\section*{Hall sheet density of an n-Si epilayer on an n-type substrate}

\textbf{Setting and conventions.} Without junction isolation, the epilayer (1) and the substrate (2) conduct in parallel. Each layer is uniform, with electron sheet density $n_i>0$ and mobility $\mu_i>0$. Both feel the same in-plane field $\mathbf E$. The Hall factors are 1, $\mathbf B=B\hat{\mathbf z}$, and $\mu_i|B|\ll 1$. Current flows along $x$, and $q>0$ is the elementary charge. With sheet current density $\mathbf J$, sheet conductance $G=J_x/E_x$ at $B=0$ and $R_H=E_y/(J_xB)$ at $J_y=0$, the apparent quantities are
\begin{equation}
n_{\rm app}=\frac{1}{q|R_H|},\qquad \mu_{\rm app}=|R_H|\,G,\qquad G=q\,n_{\rm app}\,\mu_{\rm app}. \label{eq:def}
\end{equation}

\subsection*{Wrong attempt: do not use}
The conductances add, and the mobility is averaged over the electrons:
\begin{align}
G&=q\sum_i n_i\mu_i, \label{eq:G}\\
\mu_{\rm app}&=\frac{\sum_i n_i\mu_i}{\sum_i n_i}\qquad\text{(wrong)}. \label{eq:slip}
\end{align}
Equation \eqref{eq:def} then gives
\begin{equation}
n_{\rm app}=\frac{G}{q\mu_{\rm app}}=\sum_i n_i\qquad\text{(wrong)}. \label{eq:wrong}
\end{equation}

\subsection*{Symptom}
Let $\mu_1\to0$ at fixed $n_1$. Layer 1 then carries no current in either direction, so the measurement must return $n_2$. Equation \eqref{eq:wrong} returns $n_1+n_2$.

\subsection*{Faulty line}
Equation \eqref{eq:G} is sound; the fault is \eqref{eq:slip}. It weights the mobilities by density, whereas the Hall field follows from the balance of transverse currents, which weights them by conductance.

\subsection*{Mended derivation}
Steady drift, $\mathbf v_i=-\mu_i(\mathbf E+\mathbf v_i\times\mathbf B)$, with $\mathbf J_i=-qn_i\mathbf v_i$ gives
\begin{equation}
\mathbf J_i=qn_i\mu_i\mathbf E-\mu_i\,\mathbf J_i\times\mathbf B .
\end{equation}
To first order in $B$, the components are
\begin{align}
J_{x,i}&=qn_i\mu_i(E_x-\mu_iBE_y),\\
J_{y,i}&=qn_i\mu_i(E_y+\mu_iBE_x).
\end{align}
The total transverse current vanishes, $\sum_iJ_{y,i}=0$, so
\begin{equation}
E_y=-BE_x\frac{\sum_i n_i\mu_i^2}{\sum_i n_i\mu_i}.
\end{equation}
Since $E_y$ is of first order in $B$, $J_x=qE_x\sum_i n_i\mu_i$ to this order. Hence
\begin{equation}
R_H=-\frac{\sum_i n_i\mu_i^2}{q\left(\sum_i n_i\mu_i\right)^2},
\end{equation}
and \eqref{eq:def} yields
\begin{equation}
\boxed{n_{\rm app}=\frac{\left(\sum_i n_i\mu_i\right)^2}{\sum_i n_i\mu_i^2},\qquad
\mu_{\rm app}=\frac{\sum_i n_i\mu_i^2}{\sum_i n_i\mu_i}}
\end{equation}
The weight of $\mu_i$ in $\mu_{\rm app}$ is the layer conductance $qn_i\mu_i$. For $\mu_1\to0$, $n_{\rm app}\to n_2$, as required.

\textbf{Upper bound.} Expanding the sums gives
\begin{equation}
\Big(\sum_i n_i\Big)\Big(\sum_i n_i\mu_i^2\Big)-\Big(\sum_i n_i\mu_i\Big)^2=\sum_{i<j}n_in_j(\mu_i-\mu_j)^2\ge0 .
\end{equation}
Therefore $n_{\rm app}\le\sum_i n_i$, with equality if and only if all mobilities are equal.

\subsection*{Size of the error}
Take a model stack with these assumed values:

\begin{tabular}{lcc}
Layer & $n_i$ (nm$^{-2}$) & $\mu_i$ (cm$^2$\,V$^{-1}$\,s$^{-1}$)\\
Epilayer & 2 & 250\\
Substrate & 0.5 & 1300
\end{tabular}

The two calculations give:

\begin{tabular}{lcc}
Calculation & $n_{\rm app}$ (nm$^{-2}$) & $\mu_{\rm app}$ (cm$^2$\,V$^{-1}$\,s$^{-1}$)\\
Wrong & 2.50 & 460\\
Mended & 1.36 & 843
\end{tabular}

The wrong sheet density exceeds the mended one by 83.4\,\%. Reading $n_{\rm app}$ as the true total would miss 45.5\,\% of the electrons in this model.

The mended $n_{\rm app}$ touches the wrong one at a single point, $\mu_1=\mu_2$. Both are plotted against the epilayer mobility $\mu_1$, with $n_1$ = 2 nm$^{-2}$, $n_2$ = 0.5 nm$^{-2}$ and $\mu_2$ = 1300 cm$^2$\,V$^{-1}$\,s$^{-1}$ held fixed. Towards $\mu_1=0$ the mended curve falls to $n_2$, while the wrong one stays at $n_1+n_2$.

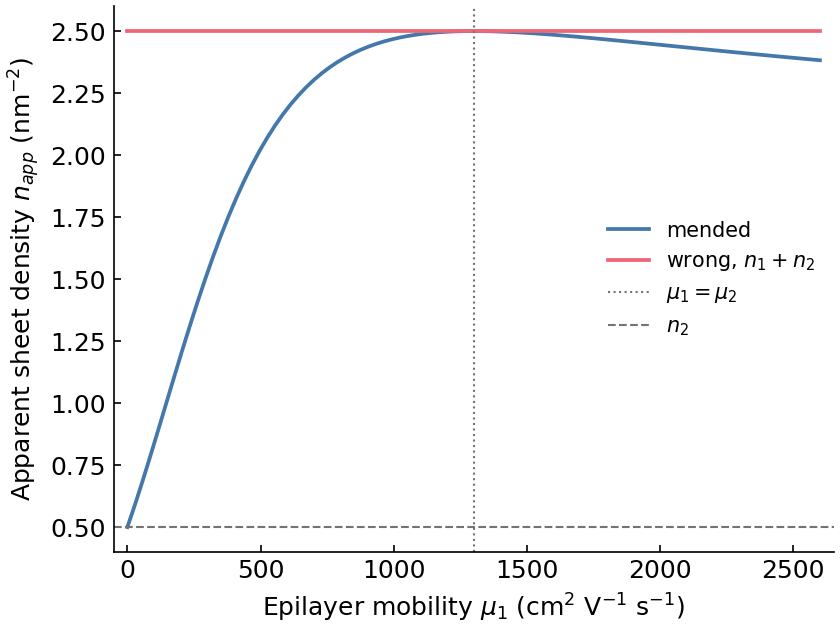

